Dear colleague,

A resonance width can be computed from two real energy curves that avoid each other as a basis is scaled. The seven problems below derive the formula and apply it to a model of the π* anion of ethylene. Throughout, the nuclei are fixed, energies are counted from the neutral molecule plus an electron at rest at infinity, and states evolve as exp(−iEt/ħ).

Problem 1. The meaning of a complex energy

A state prepared at t = 0 has the energy E = Eᵣ − iΓ/2, with Eᵣ real and Γ > 0. Find its lifetime and the width of its spectrum.

Solution. The squared modulus of the amplitude exp(−iEt/ħ) is exp(−Γt/ħ), so the lifetime is τ = ħ/Γ. The Fourier component at a real energy ε is

∫₀^∞ exp[i(ε − E)t/ħ] dt = iħ/(ε − Eᵣ + iΓ/2).

Its squared modulus, ħ²/[(ε − Eᵣ)² + Γ²/4], is a Lorentzian centred on Eᵣ with full width Γ at half maximum. One complex number thus gives you the position, the width and the lifetime.

Problem 2. Scaling the basis

An electron has the Hamiltonian T + U(r), where T is the kinetic energy. The potential U is of short range and dilation analytic, meaning that it can be continued analytically when r is multiplied by a complex factor. Real orthonormal basis functions χₙ(r) are replaced by α^(3/2) χₙ(αr), with α > 0. Find how the Hamiltonian matrix depends on α, and for which complex α a resonance becomes square integrable.

Solution. The substitution r′ = αr shows that the scaled functions remain orthonormal, and that the matrix equals that of

H(α) = α²T + U(r/α)   (1)

in the unscaled basis. A state with kinetic energy alone therefore has E ∝ α² and the positive slope dE/dα = 2E/α. A plot of the eigenvalues against real α is called a stabilization graph.

Now continue (1) to α = |α| exp(−iθ). A resonance has an outgoing tail proportional to exp(ikr). Since its energy is proportional to k² and lies below the real axis, k = |k| exp(−iφ) with φ > 0. Under the scaling the tail becomes exp(ikr/α), whose modulus is

exp[−|k| r sin(θ − φ)/|α|].

This decays for φ < θ < π/2, so we look for the resonance at Im α < 0.

By the Aguilar–Balslev–Combes theorem, for such angles within the sector where U is analytic, the resonance is an eigenvalue of H(α) that does not depend on α. For a finite matrix I adopt the local form of this property as a premise: the resonance energy is the value of an analytically continued eigenvalue at a point where

dE/dα = 0.   (2)

Problem 3. The avoided crossing on the real axis

Keep two orthonormal states whose diagonal energies, the diabatic lines, cross at α = α₀ with energy E₀. With x = α − α₀, let

H₁₁ = E₀ + ax,   H₂₂ = E₀ + bx,   H₁₂ = H₂₁ = V.   (3)

The coupling V is a real, nonzero constant. The slopes are real, unequal and of the same sign, and are labelled so that |a| > |b|. Find the levels and their smallest gap, and decide whether (2) can hold at real α.

Solution. Define the mean slope m = (a + b)/2 and the half difference d = (a − b)/2, so that m² − d² = ab. The secular equation is

(E − E₀ − mx)² = d²x² + V²,

with the roots

E± = E₀ + mx ± √(d²x² + V²).   (4)

The gap E₊ − E₋ is smallest at x = 0, where it equals 2|V|. The slopes of the levels are

dE±/dx = m ± d²x/√(d²x² + V²).

For real x the second term is smaller in magnitude than |d|, so each slope lies strictly between b and a. Because a and b have the same sign, neither level has a stationary point on the real axis.

Problem 4. The complex stationary point

Assume that (3) continues to hold for complex x, out to the points sought. Solve (2) and find Γ.

Solution. Treat both roots together by writing E = E₀ + mx + w, with w² = d²x² + V². Differentiation gives dw/dx = d²x/w. Condition (2) becomes m + d²x/w = 0, or

w = −d²x/m.

This relation fixes the sign of w at the stationary point. Inserting it into w² = d²x² + V² gives d²x²(d² − m²)/m² = V², and with m² − d² = ab,

x² = −V²m²/(d²ab).   (5)

For ab > 0 the two solutions are imaginary. At either of them,

E − E₀ = mx − d²x/m = (ab/m)x,

so the two energies are complex conjugates. The decaying one belongs to

xₛ = −i|V|(a + b)/(|a − b|√(ab)),   (6)

and its value is

Eₛ = E₀ − 2i|V|√(ab)/|a − b|.

Comparison with Eᵣ − iΓ/2 gives the result:

Eᵣ = E₀,   Γ = 4|V|√(ab)/|a − b|.   (7)

For positive slopes, (6) lies at Im α < 0, the half-plane found in Problem 2. The premises of (7) are the stationarity condition (2) and the two-state matrix (3), with linear diagonal elements and constant coupling.

The condition on the slopes is needed. For ab < 0 and m ≠ 0, equation (5) gives real x and hence real energies, with no width. For b = 0 we have m = d, and the equation preceding (5) reduces to 0 = V², so there is no stationary point at finite x.

Problem 5. The branch that carries the resonance

Locate the branch points of (4). Can a Taylor series about the crossing reach xₛ? Which parts of the real graph continue to Eₛ?

Solution. The square root vanishes at x = ±iξ, where

ξ = |V/d| = 2|V|/|a − b|.

These branch points limit the Taylor series of E± about x = 0 to the radius ξ. From (6),

|xₛ|/ξ = |a + b|/(2√(ab)).

This is the ratio of the arithmetic to the geometric mean of |a| and |b|, which exceeds 1 for unequal slopes. The stationary point therefore lies outside the circle of convergence.

To reach it, cut the x plane along the segment joining the branch points and take the branch

E(x) = E₀ + mx − dx√(1 + V²/(d²x²)),   (8)

where dx means d times x and the square root is the principal one. At large |x| this approaches E₀ + (m − d)x = E₀ + bx, the flatter diabatic line. At xₛ, equation (5) makes the radicand 1 − ab/m² = d²/m². Since |a| > |b|, the numbers d and m have the same sign, and the root is d/m. The last term of (8) is then −d²xₛ/m, which is the w required in Problem 4.

The resonance thus lies on the continuation of the flatter parts of the graph. For a > b > 0 these are the upper level to the left of the crossing and the lower level to its right.

Problem 6. Reading the parameters from a graph

You are given both levels at three scale factors, α₁ = α₂ − δ, α₂ and α₃ = α₂ + δ. Recover the parameters of (3), and find how Γ responds to an error in a slope.

Solution. Form the sum S = E₊ + E₋ and the squared gap Q = (E₊ − E₋)². By (4),

S = 2E₀ + (a + b)x,   Q = (a − b)²x² + 4V².

The first is a straight line and the second a parabola. Their differences over the three points give, in turn,

a + b = (S₃ − S₁)/(2δ),
(a − b)² = (Q₁ − 2Q₂ + Q₃)/(2δ²),
α₀ = α₂ − (Q₃ − Q₁)/[4δ(a − b)²],
4V² = Q₂ − (a − b)²(α₂ − α₀)²,
E₀ = [S₂ − (a + b)(α₂ − α₀)]/2.   (9)

The labelling |a| > |b| gives a − b the sign of a + b. Six readings determine five parameters and leave one test of the model, S₁ + S₃ = 2S₂.

With the slope ratio ρ = b/a, which lies between 0 and 1, equation (7) reads

Γ/(2|V|) = 2√ρ/(1 − ρ).

The gap and the ratio of the slopes together fix the width, so a linear change of the α axis leaves it unaltered. Logarithmic differentiation of (7) at fixed V gives

∂ ln Γ/∂ ln b = −∂ ln Γ/∂ ln a = (a + b)/[2(a − b)].   (10)

A relative error in either slope is multiplied by this factor in magnitude, and the factor grows without bound as the lines become parallel.

Problem 7. A model of the π* anion of ethylene

Consider a slow electron attached to an ethylene molecule in a process gas. Model the anion by (3), taking state 2 as a compact π* function and state 1 as a diffuse function of the same symmetry that represents the continuum. The following levels are assumed parameters of this model, so the results are the model's and are not data for ethylene.

At α₁ = 0.90:   E₋ = 1.39 eV,   E₊ = 1.95 eV
At α₂ = 1.00:   E₋ = 1.75 eV,   E₊ = 2.15 eV
At α₃ = 1.10:   E₋ = 1.99 eV,   E₊ = 2.47 eV

Find the stationary point, the position and width of the resonance, its lifetime, and the fraction of anions left after 5 fs.

Solution. The sums are 3.34, 3.90 and 4.46 eV, which satisfy S₁ + S₃ = 2S₂. The squared gaps are 0.3136, 0.1600 and 0.2304 eV². With δ = 0.1, equations (9) give a + b = 5.60 eV and a − b = 3.35 eV, and hence

a = 4.47 eV,   b = 1.13 eV,
α₀ = 1.019,   |V| = 0.198 eV,   E₀ = 2.00 eV.

Both slopes are positive, so (7) applies. By (6) the stationary point is at

α = 1.019 − 0.147 i,

farther from the real axis than the branch points, for which ξ = 0.118. The energy there is

Eₛ = (2.00 − 0.265 i) eV.

The spectrum of Problem 1 is therefore centred at 2.00 eV and has the full width

Γ = 0.530 eV.

This is 1.34 times the smallest gap of the graph, corresponding to the slope ratio ρ = 0.252. By (10), raising the flatter slope by 1 percent raises Γ by 0.84 percent to first order. The lifetime of the model anion is τ = ħ/Γ = 1.24 fs, and the fraction exp(−t/τ) that still holds its electron after 5 fs is 0.018.

The energies E± of (4) are plotted against real α for the recovered a = 4.47 eV, b = 1.13 eV and |V| = 0.198 eV, together with the six assumed levels and the two diabatic lines. Both levels rise throughout, with no stationary point, and come closest at α₀ = 1.019, where the gap of 0.395 eV and the ratio of the diabatic slopes fix Γ. The resonance lies on the continuation of the flatter parts, the upper level on the left and the lower level on the right, which approach the line of the compact π* state.

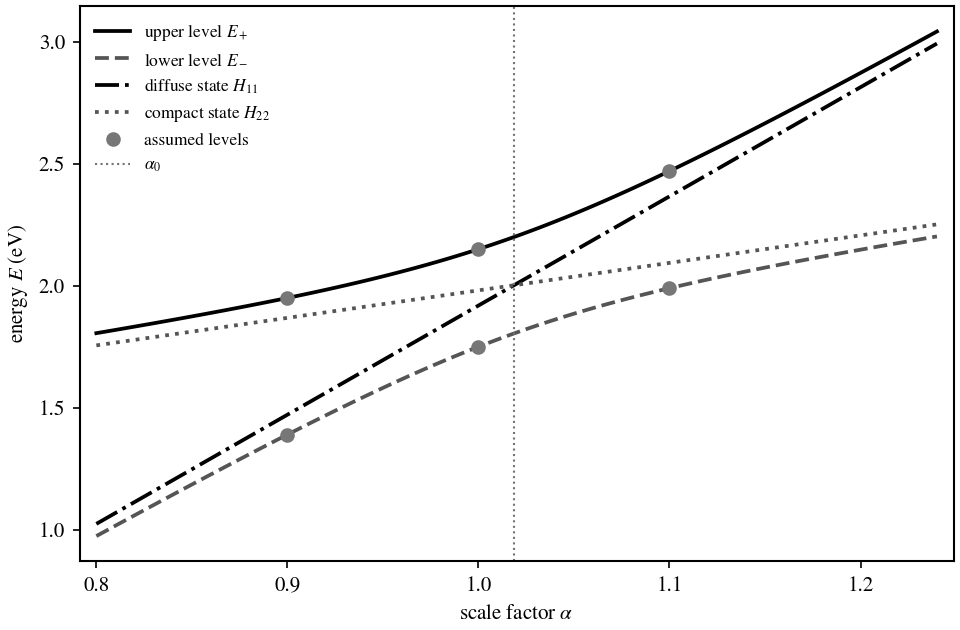

With best wishes from your colleague in theory